\textbf{Question.} For two electrons bound to a nucleus of charge $Z$, the trial function $\Psi=e^{-Zr_1-Zr_2}$ has the local energy $-Z^2+1/r_{12}$, with mean $-Z^2+5Z/8$ and variance $53Z^2/192$ in atomic units. I want to use this to estimate the sampling cost of the K shell of iron, treated as Fe$^{24+}$, in variational Monte Carlo. But the formula assumes that the orbital exponent equals the bare nuclear charge. Where does that enter, and does screening still change the variance at $Z=26$?

\medskip
\textbf{Answer.} Screening changes the coefficient of $Z^2$ itself. In Fe$^{24+}$ the exponent that minimises the energy raises the variance by 11.4\%, while a weaker screening lowers it by 12.2\%.

\medskip
\textbf{Where the assumption enters}

Use hartree atomic units and take two nonrelativistic electrons in a spin singlet around a fixed point nucleus, with $Z\ge2$. Keep the product form, but free the exponent:
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},
\qquad \Psi=e^{-\zeta(r_1+r_2)},\qquad \zeta=Z-s>0 .
\end{equation}
Here $s$ is the screening constant, and all averages are taken over the normalised $\Psi^2$. Since $-\tfrac12\nabla^2e^{-\zeta r}=(-\zeta^2/2+\zeta/r)\,e^{-\zeta r}$, the local energy is
\begin{equation}\label{eq:local}
E_L=\frac{H\Psi}{\Psi}=-\zeta^2-s\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1{r_{12}} .
\end{equation}
Your assumption, $s=0$, makes the kinetic term cancel the nuclear attraction and removes the middle term. All distances scale as $1/\zeta$, so that term fluctuates on the scale $|s|\zeta$ and the repulsion on the scale $\zeta$. Their ratio is set by $s$, rather than by $s/Z$.

\medskip
\textbf{The moments}

In the scaled coordinates $x_i=\zeta r_i$ the electrons are independent, each with radial density $p(x)=4x^2e^{-2x}$. This gives $\langle1/x\rangle=1$ and $\langle1/x^2\rangle=2$, so $\mathrm{Var}(1/x)=1$. A single electron, whose local energy is $-\zeta^2/2+(\zeta-Z)/r$, therefore has variance $\zeta^2(\zeta-Z)^2$.

The angular average of $1/x_{12}$ is $1/\max(x_1,x_2)$. Averaging it over electron 2, with electron 1 at radius $x$, gives
\begin{equation}
v(x)=\frac1x-\left(1+\frac1x\right)e^{-2x},
\end{equation}
and hence
\begin{equation}
\left\langle\frac1{x_{12}}\right\rangle=\int_0^\infty p\,v\,dx=\frac58,
\qquad
\left\langle\frac1{x_1x_{12}}\right\rangle=\int_0^\infty\frac{p\,v}{x}\,dx=\frac34 .
\end{equation}
The covariance of $1/x_1$ and $1/x_{12}$ is thus $3/4-5/8=1/8$.

The angular average of $1/x_{12}^2$ is $\ln[(x_1+x_2)/|x_1-x_2|]/(2x_1x_2)$. With $u=x_1+x_2$ and $t=|x_1-x_2|/u$ the radial integrals separate:
\begin{equation}
\left\langle\frac1{x_{12}^2}\right\rangle
=2\int_0^\infty u^3e^{-2u}\,du\int_0^1(1-t^2)\ln\frac1t\,dt=\frac23 .
\end{equation}
So $\mathrm{Var}(1/x_{12})=2/3-25/64=53/192$.

\medskip
\textbf{The correction}

Inserting these moments in Eq.~\eqref{eq:local} gives the mean and the variance:
\begin{equation}\label{eq:mean}
E=-\zeta^2-2s\zeta+\frac58\zeta=-\left(Z-\frac5{16}\right)^2+\left(s-\frac5{16}\right)^2 ,
\end{equation}
\begin{equation}\label{eq:var}
\sigma^2=(Z-s)^2\left(\frac{53}{192}-\frac s2+2s^2\right).
\end{equation}
The term $2s^2$ comes from the two one-electron variances. The term $-s/2$ is the cross term, $2\times(-s)\times\tfrac18$ for each electron. At $s=0$ we recover your $\sigma_0^2=53Z^2/192$, and the first correction is
\begin{equation}\label{eq:first}
\sigma^2-\sigma_0^2=-\left(\frac{Z^2}{2}+\frac{53Z}{96}\right)s+O(s^2).
\end{equation}
A little screening lowers the variance: because the covariance is positive, the uncancelled attraction offsets part of the fluctuation of the repulsion. At fixed $s$,
\begin{equation}
\lim_{Z\to\infty}\frac{\sigma^2}{\sigma_0^2}=1-\frac{96}{53}\,s\,(1-4s),
\end{equation}
so at large $Z$ the variance is reduced for $0<s<1/4$ and increased for $s>1/4$.

The energy, Eq.~\eqref{eq:mean}, is lowest at $s_E=5/16$, which lies in the second range. There
\begin{equation}
\sigma_E^2=\frac{121}{384}\left(Z-\frac5{16}\right)^2 ,
\end{equation}
and $\sigma_E^2/\sigma_0^2$ tends to $121/106$.

To minimise the variance instead, differentiate Eq.~\eqref{eq:var}:
\begin{equation}
\frac{d\sigma^2}{ds}=-\zeta\left[8s^2-\left(4Z+\frac32\right)s+\frac Z2+\frac{53}{96}\right].
\end{equation}
The derivative turns from negative to positive at the smaller root,
\begin{equation}
s_V=\frac{4Z+\frac32-\sqrt{16Z^2-4Z-\frac{185}{12}}}{16}
=\frac18+\frac{47}{384Z}+O(Z^{-2}),
\end{equation}
where $\sigma^2/\sigma_0^2$ tends to $47/53$ at large $Z$. This minimum is local, since $\sigma^2$ also goes to zero as $\zeta\to0$, where the trial function spreads without bound and $E\to0$.

\medskip
\textbf{Size in Fe$^{24+}$}

For the isolated two-electron ion with $Z=26$, Eqs.~\eqref{eq:mean} and \eqref{eq:var} give:

\begin{center}
\begin{tabular}{lccc}
Exponent & $s$ & $E$ (hartree) & $\sigma^2$ (hartree$^2$)\\
\hline
Bare charge & $0$ & $-659.750$ & $186.6$\\
Variance minimum & $0.1297$ & $-659.814$ & $163.9$\\
Energy minimum & $0.3125$ & $-659.848$ & $207.9$
\end{tabular}
\end{center}

Going from the bare charge to the energy minimum reduces the exponent by 1.2\% and lowers the energy by 0.0977 hartree. The variance then consists of 182.1 hartree$^2$ from the repulsion, $-103.1$ hartree$^2$ from the cross term and 128.9 hartree$^2$ from the uncancelled attraction. The linear term of Eq.~\eqref{eq:first} alone would predict a change of $-110.1$ hartree$^2$, whereas the full change is $+21.3$ hartree$^2$. At this screening you therefore need Eq.~\eqref{eq:var} to get even the sign right.

The plot below shows the variance of Eq.~\eqref{eq:var} against $s$ at $Z=26$, together with the first-order result of Eq.~\eqref{eq:first}. Both start downward from $\sigma_0^2$, but the full variance turns at $s_V=0.1297$ and climbs back through $\sigma_0^2$ slightly above $s=1/4$. The energy minimum, $s_E=0.3125$, lies beyond this crossing, where the first-order line is still falling.

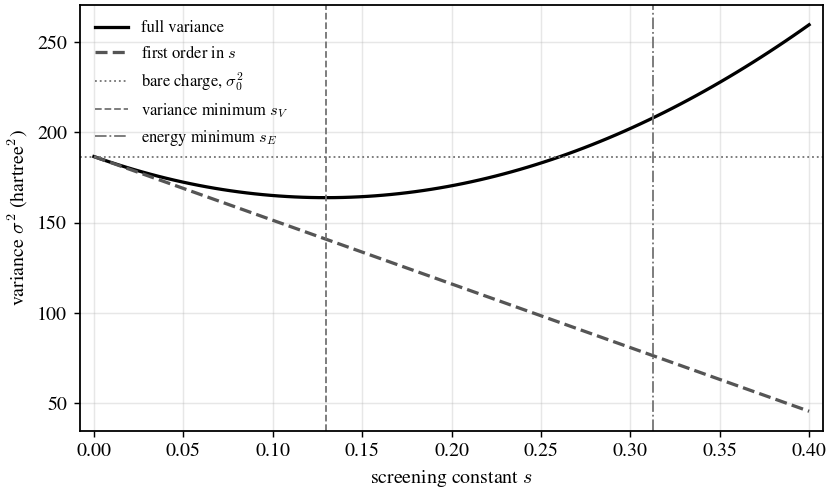

The mean of $M$ independent samples of $E_L$ has standard error $\sigma/\sqrt M$, so the number of samples needed for a fixed error is proportional to $\sigma^2$. It grows as $Z^2$ at large $Z$ for all three exponents. For Fe$^{24+}$, multiply your estimate by 1.11 if you optimise the exponent for the energy, and by 0.878 if you optimise it for the variance.